# Majority current and electric field on the n side of a p⁺n diode

**The lines under comment.** In the quasi-neutral n region of a forward-biased diode at low injection,

$$J_n(x)=J-J_p(x),\qquad E(x)=\frac{J+(b-1)\,J_p(x)}{q\mu_nN_d},\qquad b=\frac{\mu_n}{\mu_p}.$$

The hole drift current is smaller than the hole diffusion current by a factor of order $\Delta/N_d$, where $\Delta$ is the excess hole density at the injecting edge. This comparison holds as long as the equilibrium holes contribute little to the drift. The comments below supply the steps.

## 1. On the symbols and premises

The diode is one-dimensional and in steady state. The p⁺ side lies at the left, the depletion region ends at $x=0$, and the quasi-neutral n region fills $x>0$. Current densities count as positive along $+x$, so forward bias gives $J>0$. The symbol $q$ is the positive elementary charge.

The donors have uniform density $N_d$ and are fully ionised. Temperature and mobilities are uniform, and the carriers are non-degenerate, so the Einstein relations hold:

$$D_n=\mu_n\frac{k_BT}{q},\qquad D_p=\mu_p\frac{k_BT}{q},\qquad \frac{D_n}{D_p}=b.$$

The densities are $n$ and $p=p_0+\delta p$, with $p_0$ the equilibrium hole density. Low injection means $p\ll N_d$ throughout the region. The two currents are

$$J_p=q\mu_p\,pE-qD_p\frac{dp}{dx},\qquad J_n=q\mu_n\,nE+qD_n\frac{dn}{dx}.$$

The diffusion terms differ in sign because the carriers have opposite charge.

## 2. On "$J_n=J-J_p$"

Let $U$ be the net recombination rate per volume. In steady state, hole and electron conservation read

$$\frac{dJ_p}{dx}=-qU,\qquad \frac{dJ_n}{dx}=+qU.$$

Their sum gives $d(J_n+J_p)/dx=0$. The sum is therefore one constant, $J$, the current density that flows through the diode. The relation $J_n(x)=J-J_p(x)$ follows without low injection, without neutrality and without a model for $U$.

The relation fixes the total electron current. It does not say how that current divides into drift and diffusion, and this division determines the field.

## 3. On "quasi-neutral"

Quasi-neutrality is used in the form

$$n=N_d+p,\qquad \frac{dn}{dx}=\frac{dp}{dx}.$$

The second equation is a further demand on the first, because a small difference of two functions can have a large slope. Comment 12 computes the space charge that the resulting field requires and shows that both equations hold under one and the same condition.

Neutrality does not set $E=0$. It replaces Poisson's equation as the relation between $n$ and $p$, and the field then follows from the current equations.

## 4. On the step that yields the field

Multiply the hole current by $b$. Since $b\mu_p=\mu_n$ and $bD_p=D_n$,

$$bJ_p=q\mu_n\,pE-qD_n\frac{dp}{dx}.$$

Add the electron current, with $dn/dx=dp/dx$. The diffusion terms cancel:

$$J_n+bJ_p=q\mu_n(n+p)E.$$

Insert $J_n=J-J_p$ on the left and $n=N_d+p$ on the right, and solve for the field:

$$E=\frac{J+(b-1)J_p}{q\mu_n(N_d+2p)}.$$

This holds at any injection level under the premises of comments 1 to 3 other than low injection. Here $J_p$ is the whole hole current, drift included.

## 5. On "at low injection"

Low injection enters the field through the denominator. Replacing $N_d+2p$ by $N_d$ gives the stated result,

$$E=\frac{J+(b-1)J_p}{q\mu_nN_d}.$$

For the same $J$ and $J_p$, the simplified field is larger than the one in comment 4 by the factor $1+2p/N_d$. The 2 has two sources: each added hole contributes one $p$ directly, and neutrality brings one added electron with it.

## 6. On a second form with a different denominator

Adding the two current equations directly gives

$$J=q(\mu_nn+\mu_pp)E+q(D_n-D_p)\frac{dp}{dx}.$$

Write the hole diffusion current as $J_p^{\rm diff}=-qD_p\,dp/dx$. Then $q(D_n-D_p)\,dp/dx=-(b-1)J_p^{\rm diff}$, and

$$E=\frac{J+(b-1)J_p^{\rm diff}}{q(\mu_nn+\mu_pp)}.$$

The numerator now contains the diffusion part of the hole current, and the denominator is the local conductivity. In comment 4 the numerator contains the whole hole current, and the denominator is $q\mu_n(n+p)$. The two expressions are the same field. For $b\ne1$, mixing the numerator of one with the denominator of the other changes the result at first order in $p/N_d$. At lowest order both denominators become $q\mu_nN_d$.

## 7. On why Ohm's law for electrons alone fails

Suppose the electron current is set equal to its drift part. The field would then be $(J-J_p)/(q\mu_nN_d)$, which falls short of the correct field by $bJ_p/(q\mu_nN_d)$.

The missing piece is electron diffusion. Neutrality gives both carriers the same density gradient, so

$$J_n^{\rm diff}=qD_n\frac{dp}{dx}=-b\,J_p^{\rm diff}.$$

The electron diffusion current is thus $b$ times as large as the hole diffusion current, and opposite to it. It does not shrink relative to the hole diffusion current when injection is low.

The drift currents behave differently, because they scale with density and not with its gradient:

$$\frac{J_p^{\rm drift}}{J_n^{\rm drift}}=\frac{\mu_pp}{\mu_nn}=\frac{p}{bn}.$$

Low injection makes this ratio small when $b$ is of order one. Hence hole drift may be dropped at lowest order, while electron diffusion has to stay.

## 8. On a bound for the hole drift that needs no profile

Take $b\ge1$ and $0\le J_p\le J$. The field of comment 4 gives

$$J_p^{\rm drift}=q\mu_p\,pE=\frac{p}{b(N_d+2p)}\,[J+(b-1)J_p].$$

The bracket is at most $bJ$. Therefore

$$0\le J_p^{\rm drift}\le\frac{p}{N_d+2p}\,J\le\frac{p}{N_d}\,J.$$

At every point, hole drift carries at most the fraction $p/N_d$ of the total current. The comparison is with $J$. A comparison with the local diffusion current needs the profile, which follows next.

## 9. On $J_p(x)$ in a long p⁺n diode

Three premises are added. Recombination is linear with a uniform lifetime, $U=\delta p/\tau$. The n region is long, so that $\delta p\to0$ far from the junction. The p⁺ side is doped so heavily that electron injection into it is neglected, as is recombination in the depletion region, so that $J_p(0)=J$.

At lowest order the hole current is diffusion. Conservation then gives

$$D_p\frac{d^2\delta p}{dx^2}=\frac{\delta p}{\tau}.$$

With $L=\sqrt{D_p\tau}$, the solution that vanishes at large $x$ is $\delta p=\Delta\,e^{-x/L}$. Its diffusion current is $(qD_p\Delta/L)\,e^{-x/L}$. The edge condition fixes

$$\Delta=\frac{JL}{qD_p},\qquad J_p(x)=J\,e^{-x/L}.$$

Insertion into the results under comment yields

$$J_n(x)=J\left(1-e^{-x/L}\right),\qquad E(x)=E_\infty\left[1+(b-1)e^{-x/L}\right],\qquad E_\infty=\frac{J}{q\mu_nN_d}.$$

The electron current consists of the parts

$$J_n^{\rm drift}=J\left[1+(b-1)e^{-x/L}\right],\qquad J_n^{\rm diff}=-bJ\,e^{-x/L}.$$

At $x=0$ they are $+bJ$ and $-bJ$. The electron current vanishes there while the field does not: the field pulls electrons towards the junction, and the density gradient drives them away at the same rate. Far from the junction, drift carries the whole current $J$.

The edge field is $b$ times the far field. For $b=1$ the field is uniform, since the two diffusion currents then cancel at every point.

## 10. On "a factor of order $\Delta/N_d$"

At the edge, $J_p=J$. The expression in comment 8 gives a drift part $Jp/(N_d+2p)$, which leaves a diffusion part $J(N_d+p)/(N_d+2p)$. Their ratio is

$$\left.\frac{J_p^{\rm drift}}{J_p^{\rm diff}}\right|_{x=0}=\frac{p}{N_d+p}=\frac pn.$$

Away from the edge, the lowest-order profile gives

$$\frac{J_p^{\rm drift}}{J_p^{\rm diff}}=\frac{p_0+\Delta e^{-x/L}}{bN_d}\left[e^{x/L}+b-1\right].$$

The excess holes contribute

$$\frac{\Delta}{bN_d}\left[1+(b-1)e^{-x/L}\right],$$

which for $b\ge1$ falls from $\Delta/N_d$ at the edge to $\Delta/(bN_d)$ far away. It does not follow the local $\delta p(x)/N_d$ down to zero, because the excess density and its diffusion current decay together while the field tends to $E_\infty$.

The equilibrium holes contribute $p_0e^{x/L}/\Delta$ times this amount. The two contributions are equal at

$$x_e=L\ln\frac{\Delta}{p_0},$$

so the statement about the ratio applies for $x$ well below $x_e$.

The far drift current of the equilibrium holes is $Jp_0/(bN_d)$. The diffusion current $Je^{-x/L}$ has dropped to that value at

$$x_*=L\ln\frac{bN_d}{p_0}.$$

Hole drift stays small against hole diffusion for $x$ well below $x_*$. Around and beyond $x_*$ it is no longer small against hole diffusion, but by comment 8 it remains small against $J$.

## 11. On feeding the neglected drift back into $J_p$

To find how the dropped drift changes $J_p$, set $s=x/L$, $j=J_p/J$, $y=\delta p/\Delta$ and $\varepsilon=\Delta/N_d$, with $\Delta$ defined as $JL/(qD_p)$. Take $p_0\ll\Delta$ and drop $p_0$. The conservation law and the hole current become

$$\frac{dj}{ds}=-y,\qquad -\frac{dy}{ds}=j-\frac{\varepsilon\,y\,[1+(b-1)j]}{b(1+2\varepsilon y)}.$$

Put $j=e^{-s}+\varepsilon j_1$. Since $-dy/ds=d^2j/ds^2$, the terms of first order in $\varepsilon$ obey

$$\frac{d^2j_1}{ds^2}-j_1=-\frac{e^{-s}+(b-1)e^{-2s}}{b}.$$

The source $e^{-s}$ solves the homogeneous equation, so it calls for a trial term $As\,e^{-s}$. Insertion gives $-2A=-1/b$, hence $A=1/(2b)$. The trial term $Be^{-2s}$ gives $3B=-(b-1)/b$. The conditions $j_1(0)=0$ and $j_1\to0$ at large $s$ fix the rest:

$$j_1=e^{-s}\left[\frac{s}{2b}+\frac{b-1}{3b}\left(1-e^{-s}\right)\right].$$

For $b\ge1$ the correction is not negative: the field carries holes farther into the n region. Since $s\,e^{-s}\le1/\mathrm e$ and $e^{-s}(1-e^{-s})\le1/4$,

$$0\le j_1\le\frac{1}{2\mathrm e\,b}+\frac{b-1}{12\,b}.$$

To first order, the shift of $J_p$ is thus at most this bound times $\varepsilon J$ at any depth. The density at the edge shifts as well. From $y=-dj/ds$,

$$\delta p(0)=\Delta\left[1-\varepsilon\,\frac{2b+1}{6b}\right]$$

to first order. At fixed current, drift takes over part of the transport, and a smaller edge density suffices.

## 12. On whether this field respects neutrality

Gauss's law with permittivity $\epsilon$ assigns to the field the charge density

$$\rho=q(p+N_d-n)=\epsilon\frac{dE}{dx}=-\frac{\epsilon(b-1)E_\infty}{L}\,e^{-x/L}.$$

Divide by $q\,\delta p$ and use $E_\infty=D_p\Delta/(\mu_nN_dL)$ together with $D_p/\mu_n=k_BT/(qb)$:

$$\frac{\rho}{q\,\delta p}=-\kappa,\qquad \kappa=\frac{b-1}{b}\,\frac{L_D^2}{L^2},\qquad L_D^2=\frac{\epsilon k_BT}{q^2N_d}.$$

For $b>1$ the region carries a slight surplus of electrons, $n=N_d+p+\kappa\,\delta p$. Since $\kappa$ does not depend on $x$, differentiation gives $dn/dx=(1+\kappa)\,dp/dx$. The densities and the gradients thus meet the neutrality conditions under the single requirement $\kappa\ll1$. This closes the gap left in comment 3.

## 13. On the voltage that belongs to the $(b-1)$ term

The part of the field above $E_\infty$ integrates to

$$\int_0^\infty(E-E_\infty)\,dx=(b-1)E_\infty L=\frac{b-1}{b}\,\frac{k_BT}{q}\,\frac{\Delta}{N_d}.$$

The last step uses the expression for $E_\infty$ from comment 12. The lifetime has dropped out at given $\Delta$. The extra voltage is the thermal voltage times two factors, of which $\Delta/N_d$ is small at low injection and $(b-1)/b$ is below one for $b>1$. It adds to the ohmic drop that the uniform field $E_\infty$ produces.

## 14. Numerical illustration: a germanium p⁺n diode

The diode is at $T=$ 300 K with $N_d=$ 10¹⁶ cm⁻³ and carries $J=$ 0.05 A/cm². The following parameters are assumed for the model: $\mu_n=$ 3200 cm²/(V s), $\mu_p=$ 1500 cm²/(V s), $\tau=$ 10⁻⁵ s and $p_0=$ 4 × 10¹⁰ cm⁻³. The static dielectric constant of Ge is 16.2 at 300 K (compiled value, Ioffe Institute).

**Scales.** The mobility ratio is $b=$ 2.13. The Einstein relation gives $D_p=$ 38.8 cm²/s, and the diffusion length is $L=$ 0.0197 cm. The edge excess is $\Delta=JL/(qD_p)=$ 1.58 × 10¹⁴ cm⁻³, so that $\Delta/N_d=$ 0.0158. The model diode is at low injection.

**Field and currents.** The far field is $E_\infty=$ 0.975 V/m. The profile formulas of comment 9 give:

| $x/L$ | $J_p/J$ | $J_n/J$ | $J_n^{\rm drift}/J$ | $J_n^{\rm diff}/J$ | $E$ (V/m) |
|---|---|---|---|---|---|
| 0 | 1 | 0 | 2.13 | −2.13 | 2.08 |
| 1 | 0.368 | 0.632 | 1.42 | −0.785 | 1.38 |
| 3 | 0.0498 | 0.950 | 1.06 | −0.106 | 1.03 |

In each row, drift and diffusion add up to $J_n$, and $J_n$ and $J_p$ add up to $J$.

Depth $x/L$ runs from 0 to 5 in the plot of the hole current, the electron current and the drift and diffusion parts of the electron current, all divided by $J$, with the mobility ratio held at $b=$ 2.13. At the edge the two electron parts are largest and cancel. Deeper in, the diffusion part dies out and the drift part falls towards $J$.

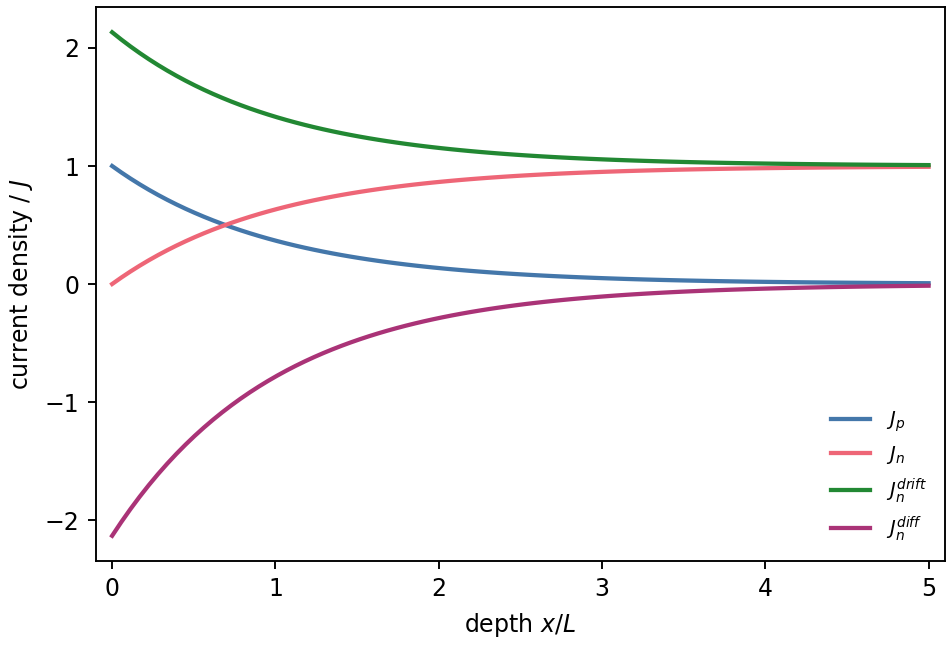

**Checks on the dropped terms.** The ratio of hole drift to hole diffusion for the excess holes falls from 0.0158 at the edge to 0.00743 far away. The equilibrium holes contribute as much to the drift as the excess holes at $x_e=$ 8.28 $L$. Their drift equals the hole diffusion current at $x_*=$ 13.2 $L$, where the diffusion current is down to 1.88 × 10⁻⁶ of $J$. Feeding the drift back shifts $J_p$, to first order, by at most 0.00207 of $J$. Dropping $2p$ in the denominator raises the edge field by the fraction 0.0317, with $p(0)$ taken as $\Delta$. The Debye length is $L_D=$ 48.1 nm, which gives $\kappa=$ 3.17 × 10⁻⁸, so the neutrality conditions are met.

**Result.** In this model diode the field at the injecting edge is 2.08 V/m, which is 2.13 times the far field, although the electron current vanishes there. The voltage that belongs to the $(b-1)$ term is 0.218 mV.